# Einstein–Helfand moments and their periodic-boundary correction

A Helfand moment is a quantity whose time derivative is the flux in a Green–Kubo relation. The growth of its mean-square change gives the transport coefficient, as the growth of a mean-square displacement gives a diffusion coefficient. For the shear viscosity in a periodic cell, the sum $\sum_i p_{ix}y_i$ becomes such a moment once a term for the momentum passing through the cell face is added.

## Premises and conventions

**P1. Cell and forces.** $N\ge2$ classical point particles of mass $m$ move in a periodic cube of side $L$, volume $V=L^3$ and mass density $\rho=Nm/V$. Each component of the *wrapped* position $\mathbf r_i=(x_i,y_i,z_i)$ lies in $[-L/2,L/2)$. A particle leaving through one face re-enters through the opposite face with unchanged momentum $\mathbf p_i$. The *minimum-image* separation is

$$\mathbf d_{ij}=\mathbf r_i-\mathbf r_j-L\,\mathbf n_{ij},\tag{1}$$

where the integer vector $\mathbf n_{ij}$ makes $|\mathbf d_{ij}|$ smallest. The central pair potential $u$ is twice continuously differentiable in $\mathbf d_{ij}$ and vanishes beyond a range $r_c<L/2$, so a particle interacts with at most one image of another. The force on $i$ due to $j$ is $\mathbf F_{ij}=-\partial u/\partial\mathbf d_{ij}=-\mathbf F_{ji}$. Between face crossings, $\dot{\mathbf r}_i=\mathbf p_i/m$ and $\dot{\mathbf p}_i=\mathbf F_i=\sum_{j\ne i}\mathbf F_{ij}$.

**P2. Ensemble.** Brackets $\langle\cdot\rangle$ denote an average over initial states, drawn from the canonical distribution at temperature $T$ restricted to zero total momentum. Limits $t\to\infty$ are taken at fixed $N$, $L$ and $T$.

**P3. Green–Kubo relation.** The minimum-image flux of $x$-momentum in the $y$-direction is

$$J=\sum_i\frac{p_{ix}p_{iy}}{m}+\sum_{i<j}d_{ij,y}F_{ij,x}.\tag{2}$$

The second sum is the pair virial. The autocorrelation $C(s)=\langle J(0)J(s)\rangle$ is assumed absolutely integrable, and the linear-response shear viscosity of the cell is given by the Green–Kubo relation

$$\eta=\frac{1}{Vk_BT}\int_0^\infty C(s)\,ds.\tag{3}$$

**P4. Diffusion (used for Statement 4).** The *unwrapped* coordinate is $Y_i(t)=y_i(0)+\int_0^t p_{iy}\,dt'/m$. Its change $\Delta Y_i$ is assumed diffusive, $\langle\Delta Y_i^2\rangle/2t\to D$, with self-diffusion coefficient $D$. It is also assumed to decouple from the final momenta:

$$\langle p_{ix}(t)p_{jx}(t)\,\Delta Y_i\Delta Y_j\rangle=\langle p_{ix}p_{jx}\rangle\langle\Delta Y_i\Delta Y_j\rangle+o(t).$$

**Notation.** For any quantity $f$, $\Delta f=f(t)-f(0)$. For a quantity $X$ accumulated between times $0$ and $t$, its norm and its *Einstein estimate* are

$$\|X\|=\langle X^2\rangle^{1/2},\qquad \mathcal E_t[X]=\frac{\langle X^2\rangle}{2Vk_BT\,t}.$$

The wrapped and unwrapped moments are

$$G_w=\sum_i p_{ix}y_i,\qquad G_u=\sum_i p_{ix}Y_i.$$

## Statements

**Statement 1 (Einstein–Helfand relation).** Under P1–P3, let $G$ satisfy $dG/dt=J$, so that $\Delta G=\int_0^tJ\,dt'$. Then

$$\langle\Delta G^2\rangle=2\int_0^t(t-s)\,C(s)\,ds,\tag{4}$$

$$\boxed{\;\eta=\lim_{t\to\infty}\frac{\langle[G(t)-G(0)]^2\rangle}{2Vk_BT\,t}\;}\tag{5}$$

The slope estimate $\eta_s(t)=(2Vk_BT)^{-1}\,d\langle\Delta G^2\rangle/dt$ has the same limit. If $\int_0^\infty s|C(s)|\,ds$ is finite as well, then

$$\mathcal E_t[\Delta G]=\eta-\frac{B}{Vk_BT\,t}+o(1/t),\qquad B=\int_0^\infty s\,C(s)\,ds.\tag{6}$$

**Statement 2 (periodic-boundary correction).** Label by $a$ the crossings of the faces $y=\pm L/2$ between times $0$ and $t$. Let $p_{x,a}$ be the $x$-momentum of the crossing particle, with $\sigma_a=+1$ for motion toward $+y$ and $\sigma_a=-1$ for motion toward $-y$. Under P1 and P2,

$$\boxed{\;\Delta G=\Delta G_w+L\,Q\;}\qquad Q=\sum_a\sigma_a\,p_{x,a}-\int_0^t\sum_{i<j}n_{ij,y}F_{ij,x}\,dt'.\tag{7}$$

$Q$ is the net $x$-momentum transferred through the cell face toward $+y$, by particles and by forces.

**Statement 3 (the correction carries the viscosity).** Under P1–P3,

$$\mathcal E_t[\Delta G_w]\le\frac{\rho L^2}{6t},\tag{8}$$

so the wrapped moment gives the limit zero, whatever the value of $\eta$. The face term by itself gives

$$\eta=\lim_{t\to\infty}\frac{\langle Q^2\rangle}{2Lk_BT\,t}.\tag{9}$$

**Statement 4 (unwrapping gives self-diffusion).** Under P1, P2 and P4,

$$\lim_{t\to\infty}\mathcal E_t[\Delta G_u]=\rho D.\tag{10}$$

## Proof

### Step 1. Equilibrium averages

The motion conserves energy, total momentum and phase-space volume (Liouville's theorem), so the distribution of P2 is stationary. Hence $\langle J(t_1)J(t_2)\rangle=C(t_2-t_1)$, and exchanging the two factors shows that $C$ is even. The reflection $x\to-x$ of all positions and momenta preserves the distribution and reverses $J$, so $\langle J\rangle=0$.

A common translation of all particles around the periodic cell leaves the energy unchanged. Each $y_i$ is therefore uniformly distributed, and

$$\langle y_i^2\rangle=\frac1L\int_{-L/2}^{L/2}y^2\,dy=\frac{L^2}{12}.\tag{11}$$

The Boltzmann weight factorizes into a positional part and one Gaussian for each Cartesian direction of the momenta. The Gaussian for $(p_{1x},\dots,p_{Nx})$ is isotropic, with variance $mk_BT$. Restricted to the hyperplane $\sum_ip_{ix}=0$, it remains isotropic within that hyperplane. Its covariance is then $mk_BT$ times the projector onto the hyperplane:

$$\langle p_{ix}p_{jx}\rangle=mk_BT\left(\delta_{ij}-\frac1N\right).\tag{12}$$

The same holds for the $y$-components. The kinetic part of $J$ has zero mean and is independent of the positions, so it is uncorrelated with the pair virial. Its mean square is $(k_BT)^2\sum_{i,j}(\delta_{ij}-1/N)^2=(N-1)(k_BT)^2$. The pair virial is bounded by P1, so $C(0)$ is finite, and

$$C(0)\ge(N-1)(k_BT)^2.\tag{13}$$

The restriction on the total momentum $\mathbf p_{\rm tot}$ is needed for P3. Without it, $J$ would be the flux in the centre-of-mass frame plus the independent, conserved term $p_{{\rm tot},x}\,p_{{\rm tot},y}/Nm$. That term has mean square $(Nmk_BT)^2/(Nm)^2=(k_BT)^2$. It would add this constant to $C(s)$, and the integral (3) would diverge.

### Step 2. From the correlation function to the mean square

Square $\Delta G=\int_0^tJ\,dt'$ and average. Since $|C(s)|\le C(0)$ by the Cauchy–Schwarz inequality, and the same bound holds for $\langle|J(t_1)J(t_2)|\rangle$, the average and the integrals may be exchanged:

$$\langle\Delta G^2\rangle=\int_0^t dt_2\int_0^t dt_1\,C(t_2-t_1).$$

Because $C$ is even, the triangles $t_1<t_2$ and $t_1>t_2$ contribute equally. In the first, put $s=t_2-t_1$. At fixed $s$ the variable $t_2$ runs from $s$ to $t$, so

$$\langle\Delta G^2\rangle=2\int_0^t ds\,C(s)\int_s^t dt_2=2\int_0^t(t-s)\,C(s)\,ds,$$

which is (4). Division by $2Vk_BT\,t$ gives

$$\mathcal E_t[\Delta G]=\frac1{Vk_BT}\int_0^t\left(1-\frac st\right)C(s)\,ds.$$

Extend the integrand by zero for $s>t$. At each fixed $s$ it tends to $C(s)$ as $t\to\infty$, and its magnitude is at most the integrable function $|C(s)|$. The dominated convergence theorem and (3) then give (5).

Differentiating (4) produces no boundary term, because the integrand vanishes at $s=t$. Thus

$$\eta_s(t)=\frac1{Vk_BT}\int_0^tC(s)\,ds,\tag{14}$$

which also tends to $\eta$.

To obtain (6), write the integral in (4) as the integral from $0$ to $\infty$ minus that from $t$ to $\infty$:

$$\langle\Delta G^2\rangle=2Vk_BT\,\eta\,t-2B+2\int_t^\infty(s-t)\,C(s)\,ds.$$

The last term is bounded in magnitude by $2\int_t^\infty s|C|\,ds$, which tends to zero when the first moment of $|C|$ is finite. Dividing by $2Vk_BT\,t$ gives (6) and completes Statement 1.

### Step 3. The wrapped moment between crossings

While no particle crosses a $y$-face, the product rule and the equations of motion give

$$\frac{dG_w}{dt}=\sum_i\frac{p_{ix}p_{iy}}m+\sum_iy_iF_{ix}.$$

In the last sum each pair appears twice, as $y_iF_{ij,x}$ and as $y_jF_{ji,x}=-y_jF_{ij,x}$. Combining the two terms and inserting (1),

$$\sum_iy_iF_{ix}=\sum_{i<j}(y_i-y_j)F_{ij,x}=\sum_{i<j}d_{ij,y}F_{ij,x}+L\sum_{i<j}n_{ij,y}F_{ij,x}.$$

The first sum on the right is the pair virial of (2). Therefore

$$\frac{dG_w}{dt}=J+L\sum_{i<j}n_{ij,y}F_{ij,x}.\tag{15}$$

For particles in unbounded space there are no images and no crossings, and the same algebra gives $d(\sum_ip_{ix}y_i)/dt=J$. In the periodic cell, each pair that interacts across a $y$-face has $n_{ij,y}=\pm1$ and adds $\pm LF_{ij,x}$ to the derivative.

### Step 4. The jumps

The mean rate of face crossings is finite, because $\langle|p_{iy}|\rangle$ is finite and the positions are uniformly distributed. With probability one, a finite interval thus contains finitely many crossings. At crossing $a$ the particle leaves at $y=\sigma_aL/2$ and re-enters at $y=-\sigma_aL/2$. Its momentum is continuous, so $G_w$ jumps by $-\sigma_aLp_{x,a}$. The flux $J$ has no jump, since it depends on the momenta and on the minimum-image separations of interacting pairs, and wrapping changes neither.

The total change of $G_w$ is the integral of (15) plus the jumps:

$$\Delta G_w=\int_0^tJ\,dt'+L\int_0^t\sum_{i<j}n_{ij,y}F_{ij,x}\,dt'-L\sum_a\sigma_ap_{x,a}=\Delta G-LQ.$$

This is (7). The first term of $Q$ is the $x$-momentum that particles carry through the face. For the second, take a pair with $n_{ij,y}=1$, so that $i$ lies below the face $y=L/2$ and interacts with an image of $j$ above it. That image receives $x$-momentum at the rate $F_{ji,x}=-n_{ij,y}F_{ij,x}$. For $n_{ij,y}=-1$ the roles are exchanged, and the upper partner receives it at the rate $F_{ij,x}=-n_{ij,y}F_{ij,x}$. In both cases the rate is the one that appears in $Q$, which completes Statement 2.

### Step 5. Bounded terms do not change the limit

Let $X=X'+R$. The triangle inequality for the norm gives $\bigl|\|X\|-\|X'\|\bigr|\le\|R\|$, and hence

$$\left|\sqrt{\mathcal E_t[X]}-\sqrt{\mathcal E_t[X']}\right|\le\frac{\|R\|}{\sqrt{2Vk_BT\,t}}=\sqrt{\mathcal E_t[R]}.\tag{16}$$

If $\|R\|$ is bounded in time, the right side tends to zero. When one of the two estimates has a limit, the other then has the same limit.

### Step 6. The wrapped moment is bounded in mean square

Positions and momenta at one instant are independent, so (12) and (11) give

$$\langle G_w^2\rangle=mk_BT\left[\sum_i\langle y_i^2\rangle-\frac1N\Bigl\langle\Bigl(\sum_iy_i\Bigr)^2\Bigr\rangle\right]\le\frac{Nmk_BT\,L^2}{12}.$$

$G_w$ is a function of the instantaneous state, so by stationarity its norm is the same at times $0$ and $t$. The triangle inequality gives $\|\Delta G_w\|\le2\|G_w\|$, that is,

$$\langle\Delta G_w^2\rangle\le\frac{Nmk_BT\,L^2}{3}.$$

Division by $2Vk_BT\,t$ yields (8). Now apply (16) to the decomposition (7), with $R=\Delta G_w$:

$$\left|\sqrt{\mathcal E_t[\Delta G]}-\sqrt{\mathcal E_t[LQ]}\right|\le\sqrt{\frac{\rho L^2}{6t}}.\tag{17}$$

By (5), $\mathcal E_t[LQ]$ tends to $\eta$. Since $L^2/V=1/L$, this is (9), and Statement 3 is proved.

### Step 7. The unwrapped moment

Write $Y_i=y_i+Lw_i$, where the integer $w_i$ is the net number of crossings of particle $i$ toward $+y$. The moment $G_u$ has no jumps. Repeating Step 3 with $Y_i-Y_j=d_{ij,y}+L(n_{ij,y}+w_i-w_j)$ gives

$$\frac{dG_u}{dt}=J+L\sum_{i<j}(n_{ij,y}+w_i-w_j)F_{ij,x}.$$

Unwrapping thus removes the jumps but leaves an extra force term. To find the limit, split the change as $\Delta G_u=S+R$, with

$$S=\sum_ip_{ix}(t)\,\Delta Y_i,\qquad R=\sum_i\,[p_{ix}(t)-p_{ix}(0)]\,y_i(0).$$

Since $|y_i(0)|\le L/2$ and $\|p_{ix}\|\le\sqrt{mk_BT}$, the triangle inequality gives $\|R\|\le NL\sqrt{mk_BT}$ at all times. By Step 5, $R$ does not affect the limit. For $S$, P4 and (12) give

$$\langle S^2\rangle=mk_BT\left[\sum_i\langle\Delta Y_i^2\rangle-\frac1N\Bigl\langle\Bigl(\sum_i\Delta Y_i\Bigr)^2\Bigr\rangle\right]+o(t).$$

The total momentum is zero, so $\sum_i\Delta Y_i=0$ and the second term vanishes. The first term gives $\langle S^2\rangle=2Nmk_BT\,Dt+o(t)$. Division by $2Vk_BT\,t$ leaves $NmD/V=\rho D$, which proves Statement 4.

## Numerical illustration: a model of supercritical CO₂

Take $N$ = 1000 point particles of mass 44.01 amu, representing CO₂ at $T$ = 320 K and pressure $P$ = 10 MPa, and let P1–P4 hold. The following are assumed parameters of the model, and all results below are the model's:

- compressibility factor $Z=PV/Nk_BT$ = 0.4;
- range of the potential $r_c$ = 1.2 nm;
- self-diffusion coefficient $D$ = 4 × 10⁻⁸ m²/s;
- modulus $\mu$ = 150 MPa and time $\tau$ = 0.1 ps in the assumed correlation function

$$C(s)=Vk_BT\,\mu\left(1+\frac{|s|}\tau\right)e^{-|s|/\tau}.$$

The density is $\rho=Pm/Zk_BT$ = 414 kg/m³ and the cell side is $L$ = 5.61 nm, so $r_c<L/2$. Inequality (13) requires $\mu$ to be at least $(N-1)k_BT/V$ = 25.0 MPa, which the assumed value satisfies.

**Size of the boundary term.** Consider an interacting pair on opposite sides of the $y$-face, with an assumed separation $b$ = 0.3 nm along $y$. Then $d_{ij,y}=-b$, whereas $y_i-y_j=L-b$. The pair contributes $(L-b)F_{ij,x}$ to $\sum_iy_iF_{ix}$ and $-bF_{ij,x}$ to the pair virial. The ratio of the two contributions is $1-L/b$ = −17.7, so they differ in both sign and size.

**The corrected moment.** Integrating the model correlation function gives $B=3Vk_BT\mu\tau^2$ and the viscosity $\eta=2\mu\tau$ = 3.00 × 10⁻⁵ Pa s. Equations (4) and (14) become

$$\frac{\mathcal E_t[\Delta G]}{\eta}=1-\frac{3\tau}{2t}+\frac{3\tau+t}{2t}\,e^{-t/\tau},\qquad\frac{\eta_s(t)}\eta=1-\left(1+\frac t{2\tau}\right)e^{-t/\tau}.$$

The term $-3\tau/2t$ is the $1/t$ correction of (6). The table compares these two estimates with the upper bound (8) on the wrapped estimate.

| $t$ (ps) | $\mathcal E_t[\Delta G]/\eta$ | $\eta_s/\eta$ | Upper bound on $\mathcal E_t[\Delta G_w]/\eta$ |
|---|---|---|---|
| 0.1 | 0.23576 | 0.44818 | 723 |
| 1 | 0.85003 | 0.99973 | 72.3 |
| 10 | 0.98500 | 1.00000 | 7.23 |
| 100 | 0.99850 | 1.00000 | 0.723 |
| 1000 | 0.99985 | 1.00000 | 0.0723 |

Because $C>0$ in this model, $\eta_s$ rises monotonically toward $\eta$, and so does its time average $\mathcal E_t[\Delta G]$. The slope estimate comes within 1 % of $\eta$ at 0.599 ps, and the Einstein estimate does so at 15 ps.

**The uncorrected moments and the face term.** The wrapped estimate lies below $\eta$ at all times beyond $\rho L^2/6\eta$ = 72.3 ps. At 1000 ps it is at most 7.23 % of $\eta$, while (17) confines the face estimate $\mathcal E_t[LQ]$ to between 0.534 and 1.61 times $\eta$. The unwrapped estimate tends to $\rho D$ = 1.65 × 10⁻⁵ Pa s, which is 0.551 times the model's viscosity. The long-time limits for $G_w$, $G_u$ and the time-integrated minimum-image flux $G$ are therefore zero, 1.65 × 10⁻⁵ Pa s and 3.00 × 10⁻⁵ Pa s, and the last is the Green–Kubo viscosity (3).

The two estimates built from $G$ level off at $\eta$ in the figure, the slope estimate first, while the upper bound (8) on the wrapped estimate falls as $1/t$ and drops below $\eta$ at 72.3 ps. All three are plotted in units of $\eta$ against $t$ on logarithmic axes, for the model with $\mu$ = 150 MPa, $\tau$ = 0.1 ps and $L$ = 5.61 nm. The horizontal line marks the long-time limit $\rho D$ of the unwrapped estimate, at 0.551 times $\eta$.

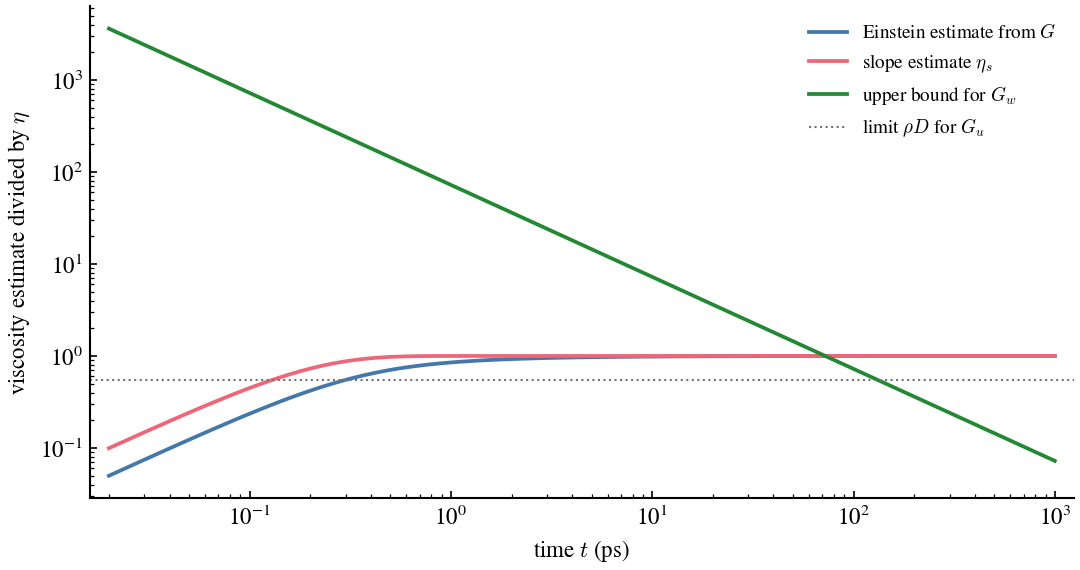

